EQUILIBRATION TIME OF COUPLED VACANCIES AND INTERSTITIALS ACROSS A WAFER

Result under comment: near equilibrium, the difference between the vacancy and self-interstitial concentrations diffuses with

D_eff = (D_V C_V∗ + D_I C_I∗)/(C_V∗ + C_I∗),

and in a wafer of thickness d with equilibrium surfaces its slowest mode decays with the time constant

τ = d²/(π² D_eff).

Comment 1. The premises

The wafer is laterally uniform and occupies 0 ≤ x ≤ d. Its temperature is uniform and constant, so the diffusivities D_V, D_I and the equilibrium concentrations C_V∗, C_I∗ are constants. Drift is absent. Inside the wafer, vacancies and interstitials are created and destroyed in pairs only; voids, precipitates and dislocations do not exchange defects with the lattice. With ∂t and ∂x for the partial derivatives,

∂t C_V = D_V ∂x² C_V − R
∂t C_I = D_I ∂x² C_I − R
R = k (C_V C_I − P), P = C_V∗ C_I∗.

R is the net recombination rate per volume. The constant P makes it vanish at equilibrium. Both surfaces hold C_V = C_V∗ and C_I = C_I∗.

Comment 2. "Subtract the two equations"

One recombination event removes one defect of each kind, so R cancels in the difference Δ = C_V − C_I:

∂t Δ = ∂x² (D_V C_V − D_I C_I).

This is not yet a diffusion equation for Δ, because D_V C_V − D_I C_I is not a function of Δ alone unless D_V = D_I. A second relation between the concentrations is needed.

Comment 3. "Recombination is fast"

Fast means the limit k → ∞ with the diffusivities, the equilibrium concentrations and d held fixed. For finite R, the rate law gives C_V C_I − P = R/k → 0. The second relation is therefore

C_V C_I = P.

R itself does not go to zero: it is the product of a growing k and a shrinking bracket. Setting R = 0 in the separate equations would uncouple the two species, which is a different problem. Comment 6 calculates the R that remains.

If the initial concentrations violate C_V C_I = P, local recombination or pair generation first restores it. That step changes C_V and C_I equally, so it leaves Δ unchanged, and its duration tends to zero as k → ∞.

Comment 4. From two concentrations to one diffusivity

Differentiate the two relations along any small change:

C_I dC_V + C_V dC_I = 0
dC_V − dC_I = dΔ.

Solving them gives

dC_V = C_V dΔ/(C_V + C_I)
dC_I = −C_I dΔ/(C_V + C_I).

The signs are opposite: where vacancies are in excess, interstitials are depleted. Hence

∂x (D_V C_V − D_I C_I) = D(Δ) ∂x Δ
D(Δ) = (D_V C_V + D_I C_I)/(C_V + C_I),

and the equation of comment 2 becomes

∂t Δ = ∂x [D(Δ) ∂x Δ].

Small deviations have not been used so far. The two terms in D(Δ) add because a vacancy excess is removed both by vacancies moving out and by interstitials moving in.

Comment 5. "For small deviations"

Write S = C_V∗ + C_I∗, f_V = C_V∗/S, f_I = C_I∗/S, and let δ = Δ − (C_V∗ − C_I∗). To first order, comment 4 gives the separate deviations

v = C_V − C_V∗ = f_V δ
i = C_I − C_I∗ = −f_I δ.

Thus v/C_V∗ = δ/S and i/C_I∗ = −δ/S. The two relative deviations have the same magnitude, and small means |δ| ≪ S.

To see that this also makes D nearly constant, differentiate the vacancy fraction C_V/(C_V + C_I) with the differentials of comment 4. At equilibrium its derivative with respect to Δ is 2 f_V f_I/S. The first-order relative change of D is therefore

2 f_V f_I (D_V − D_I) δ/(S D_eff).

Let the faster species have diffusivity D_f and fraction f_f. Then |D_V − D_I| ≤ D_f and D_eff ≥ f_f D_f, so the magnitude of this change is at most 2|δ|/S. For |δ| ≪ S, D(Δ) may be replaced by its equilibrium value, leaving

∂t δ = D_eff ∂x² δ, D_eff = f_V D_V + f_I D_I.

This is the stated D_eff. As a weighted mean with positive weights, it lies between D_V and D_I when these differ.

Comment 6. The recombination that remains

Insert v = f_V δ into the vacancy equation and use ∂t δ = D_eff ∂x² δ:

R = f_V (D_V − D_eff) ∂x² δ = f_V f_I (D_V − D_I) ∂x² δ.

The second step uses D_V − D_eff = f_I (D_V − D_I). The interstitial equation, with i = −f_I δ, gives the same R:

R = −f_I (D_I − D_eff) ∂x² δ = f_V f_I (D_V − D_I) ∂x² δ.

So one rate satisfies both equations. It is finite and independent of k, as comment 3 required.

Comment 7. Where π² comes from

Equilibrium surfaces mean δ = 0 at x = 0 and x = d. The modes that satisfy this are sin(nπx/d) with n = 1, 2, 3, … Two derivatives multiply a mode by −n²π²/d², so it decays as exp(−n²t/τ), with

τ = d²/(π² D_eff).

The mode n = 1 is the slowest.

Comment 8. "Relaxes in τ"

τ is the time in which the slowest mode falls by a factor e. It is not the time at which equilibrium is complete. Take a uniform initial deviation δ₀. Its sine coefficients are (2/d) ∫₀ᵈ δ₀ sin(nπx/d) dx, which equal 4δ₀/(nπ) for odd n and zero for even n. At the midplane sin(nπ/2) alternates between 1 and −1 for successive odd n, so

δ(d/2, t)/δ₀ = (4/π) [exp(−t/τ) − (1/3) exp(−9t/τ) + (1/5) exp(−25t/τ) − …].

For t > 0 the terms alternate and shrink, so the sum is less than its first term. The midplane deviation is therefore below a chosen fraction ε of δ₀, with 0 < ε < 1, from the time

t_ε = τ ln[4/(πε)].

Comment 9. How fast is fast enough?

Keep k finite and linearise the equations of comment 1. For the slowest spatial mode, with q = π/d, the amplitudes obey

dv/dt = −(D_V q² + k C_I∗) v − k C_V∗ i
di/dt = −k C_I∗ v − (D_I q² + k C_V∗) i.

Solutions proportional to exp(−λt) require, with K = kS,

λ² − [K + (D_V + D_I) q²] λ + K D_eff q² + D_V D_I q⁴ = 0.

Insert λ = D_eff q² + b/K for large K. The terms proportional to K cancel. The terms independent of K give

b = q⁴ (D_eff − D_V)(D_eff − D_I) = −f_V f_I (D_V − D_I)² q⁴.

Finite recombination therefore lowers the slow decay rate, to first order in 1/K, by the fraction

η = f_V f_I (D_V − D_I)² q²/(K D_eff).

The limit of comment 3 requires η ≪ 1 and K ≫ (D_V + D_I) q². The other root is K to leading order; it is the rapid adjustment of the product C_V C_I.

Comment 10. Numerical illustration

Take a model silicon wafer of thickness d = 775 µm at 1200 °C. The following defect parameters are assumed for that temperature:

D_V = 2 × 10⁻⁵ cm²/s
D_I = 4 × 10⁻⁴ cm²/s
C_V∗ = 2 × 10¹³ cm⁻³
C_I∗ = 10¹³ cm⁻³
k = 10⁻¹¹ cm³/s.

The effective diffusivity is

D_eff = 1.47 × 10⁻⁴ cm²/s,

of which the interstitial term supplies 90.9 %. The time constant is

τ = d²/(π² D_eff) = 4.15 s.

For a uniform initial deviation, the fraction 0.468 remains at the midplane after one τ. Reducing it to the fraction ε = 0.01 takes t_ε = 20.1 s.

Both approximations can be checked with the same parameters. Finite recombination lowers the slow rate by the fraction η = 0.0012. An initial vacancy excess δ₀ = 0.01 S lowers D by the fraction 0.012, to first order. These times belong to the model with its assumed parameters: a wafer time constant of 4.15 s.

k is varied in the plot of the slowest mode's time constant, 1/λ with λ the smaller root of the quadratic in comment 9; the thickness, diffusivities and equilibrium concentrations keep the values above. As k grows, the time constant falls from near the value for vacancies diffusing alone, d²/(π² D_V) = 30.4 s, and levels off at the fast-recombination value τ = 4.15 s.

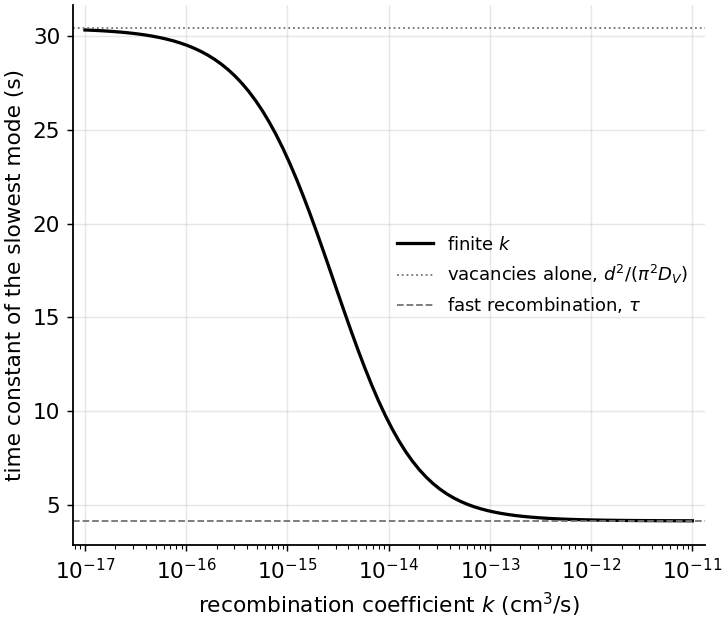

